Appendix: Full conversion time of a metal particle in a transient liquid paste

Result and conventions

A metal sphere of initial radius r₀ lies in a liquid that turns it into a solid compound. At time t the unreacted core has radius r₁ and the compound shell extends from r₁ to r₂. The volume ratio z is the volume of compound formed per volume of metal consumed, and k is a rate constant with the dimension of area per time. The core disappears at the time

t_f = r₀² (z − z^(2/3)) / [2k(z − 1)],  z > 0, z ≠ 1.  (1)

The model used here has two radial functions for the concentration in the shell and one moving coordinate, r₁. It is solved here for nickel spheres in liquid tin.

The premises are these. Core and shell stay concentric spheres. Tin crosses the shell and forms new compound at the core surface, and no nickel dissolves into the liquid. Liquid tin surrounds the particle until the core is gone. The tin concentrations at the two shell surfaces, c₁ at r₁ and c₂ > c₁ at r₂, are constant, as are the diffusion coefficient D and the ratio z. The concentration profile is stationary for the momentary radii.

Two functions for the shell

Let the tin concentration in the shell be

c(r) = A + B/r.  (2)

The two end values fix the two coefficients:

A = (c₂r₂ − c₁r₁)/(r₂ − r₁),  B = −(c₂ − c₁) r₁r₂/(r₂ − r₁).

The inward tin current, counted relative to the nickel atoms of the shell, is 4πr²D dc/dr = −4πDB. It has the same value at every r, as a stationary profile requires. If each arriving tin atom consumes a metal volume ω, the core loses volume at the rate

−d(4πr₁³/3)/dt = 4πk r₁r₂/(r₂ − r₁),  k = ωD(c₂ − c₁).  (3)

A single function has one coefficient and cannot meet two independent end values, so two functions are needed to meet both. They also suffice. A stationary spherical current requires r² dc/dr to be constant, and integrating this condition returns equation (2). A larger set of radial functions therefore leads to the same rate.

One coordinate for the core

The shell volume equals z times the consumed metal volume, so r₂³ − r₁³ = z(r₀³ − r₁³). With x = r₁/r₀ and y = r₂/r₀ this becomes

y³ = z − (z − 1)x³.  (4)

Equation (3) becomes, after division by 4π and separation of the variables,

k dt/r₀² = −(x − x²/y) dx.  (5)

The first term integrates directly. For the second, equation (4) gives x² dx = −y² dy/(z − 1), which turns x² dx/y into −y dy/(z − 1). Starting from x = y = 1 at t = 0, the history of the core is

kt/r₀² = (1 − x²)/2 − (y² − 1)/[2(z − 1)].  (6)

At complete conversion x = 0 and y = z^(1/3). Equation (6) then reads

kt_f/r₀² = 1/2 − (z^(2/3) − 1)/[2(z − 1)],

and over a common denominator this is equation (1).

Numbers for nickel spheres in tin

The spheres have a diameter of 3 µm, so r₀ = 1.50 µm, and the liquid is at 300 °C. The model takes an assumed volume ratio z = 4 and an assumed rate constant k = 0.001 µm²/s at this temperature. The times below are results of the model with these two parameters.

Equation (1) gives t_f = 555 s, or 9.25 minutes. The final compound sphere has the radius z^(1/3) r₀ = 2.38 µm. Equations (4) and (6) supply the intermediate states:

r₁/r₀ | r₂ (µm) | metal converted (%) | t (s)
1 | 1.50 | 0 | 0
3/4 | 2.10 | 57.8 | 134
1/2 | 2.30 | 87.5 | 334
1/4 | 2.37 | 98.4 | 492
0 | 2.38 | 100 | 555

Half of the metal volume is converted when x³ = 1/2, where equation (4) gives y³ = (z + 1)/2. This state is reached after 101 s, which is 18.1 % of the full conversion time. The second half takes longer because the volume loss rate in equation (3) equals 4πk/(1/r₁ − 1/r₂). For z > 1, r₁ falls while r₂ grows, so the denominator increases and the rate decreases throughout the conversion.

The rate tends to zero with the core radius, yet the conversion time is finite. For r₁ much smaller than r₂, equation (3) reduces to −r₁ dr₁/dt = k, and the remaining time is r₁²/(2k) to leading order. The core volume vanishes as r₁³, faster than its loss rate, which vanishes as r₁.

Comparison with the general statement

Equation (1) can be written without the difference z − 1 in the denominator. Put u = z^(1/3). Then z − z^(2/3) = u²(u − 1) and z − 1 = (u − 1)(u² + u + 1), so that

t_f = (r₀²/2k) / (1 + z^(−1/3) + z^(−2/3)).  (7)

Each negative power of z decreases as z increases. The conversion time therefore rises steadily with the volume ratio: more compound per volume of metal means a longer diffusion path at the same core radius.

Three values of z allow a comparison with the model.

For z = 1 the outer radius stays at r₀. Equation (5) becomes k dt/r₀² = −(x − x²) dx, and its integral is 1/2 − 1/3 = 1/6. Equation (7) gives the same time, r₀²/(6k), and supplies the value that equation (1) leaves undefined at this point. With the radius and rate constant above it is 375 s. Keeping the outer radius fixed in the nickel model would thus understate the conversion time by a factor of 1.48.

For z = 8 the final outer radius is 2r₀, and every term is rational. Equation (6) gives kt_f/r₀² = 1/2 − 3/14 = 2/7. Equation (7) gives (1/2)/(1 + 1/2 + 1/4) = 2/7.

For z → ∞ at fixed k, the outer radius grows without limit as soon as a finite part of the core is consumed. The term x²/y in equation (5) drops out, leaving t_f → r₀²/(2k). For the present spheres this upper bound is 1125 s.

The full conversion time from equation (7) is compared with its limits for z = 1 and z → ∞ in the plot against z, with r₀ = 1.50 µm and k = 0.001 µm²/s held fixed. The curve starts at the lower limit, rises through the nickel model at z = 4 and approaches the upper limit so slowly that a gap remains even at the largest z shown.

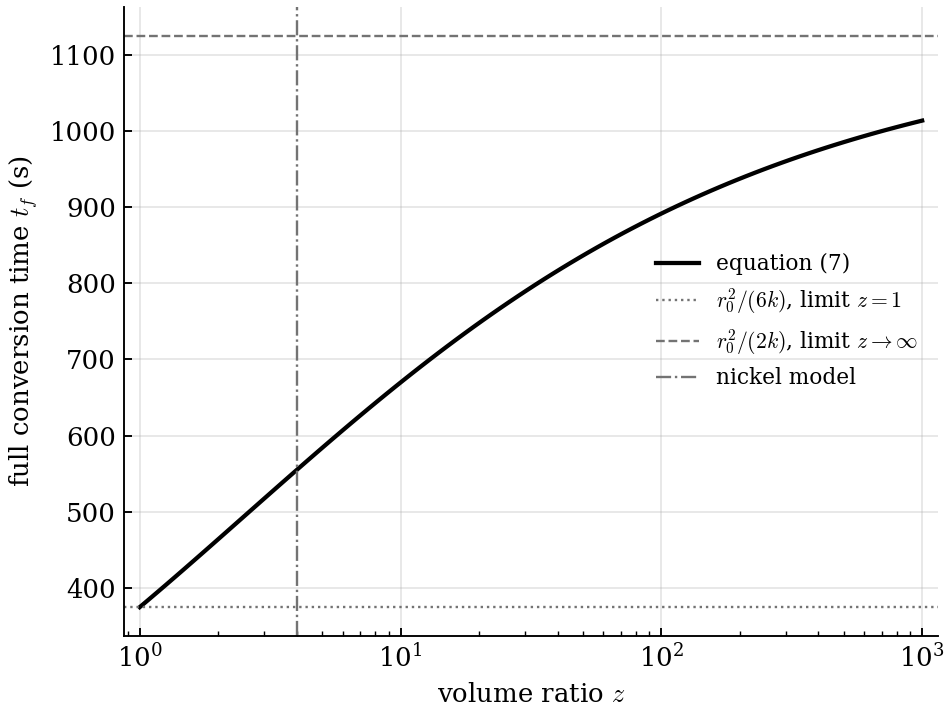

For every z > 1 the full conversion time thus lies between r₀²/(6k) and r₀²/(2k). At fixed k and z it is proportional to r₀², so doubling the particle diameter multiplies it by four. In a paste with several particle sizes, all subject to the stated premises and the same k and z, the largest particle determines when the last metal core disappears.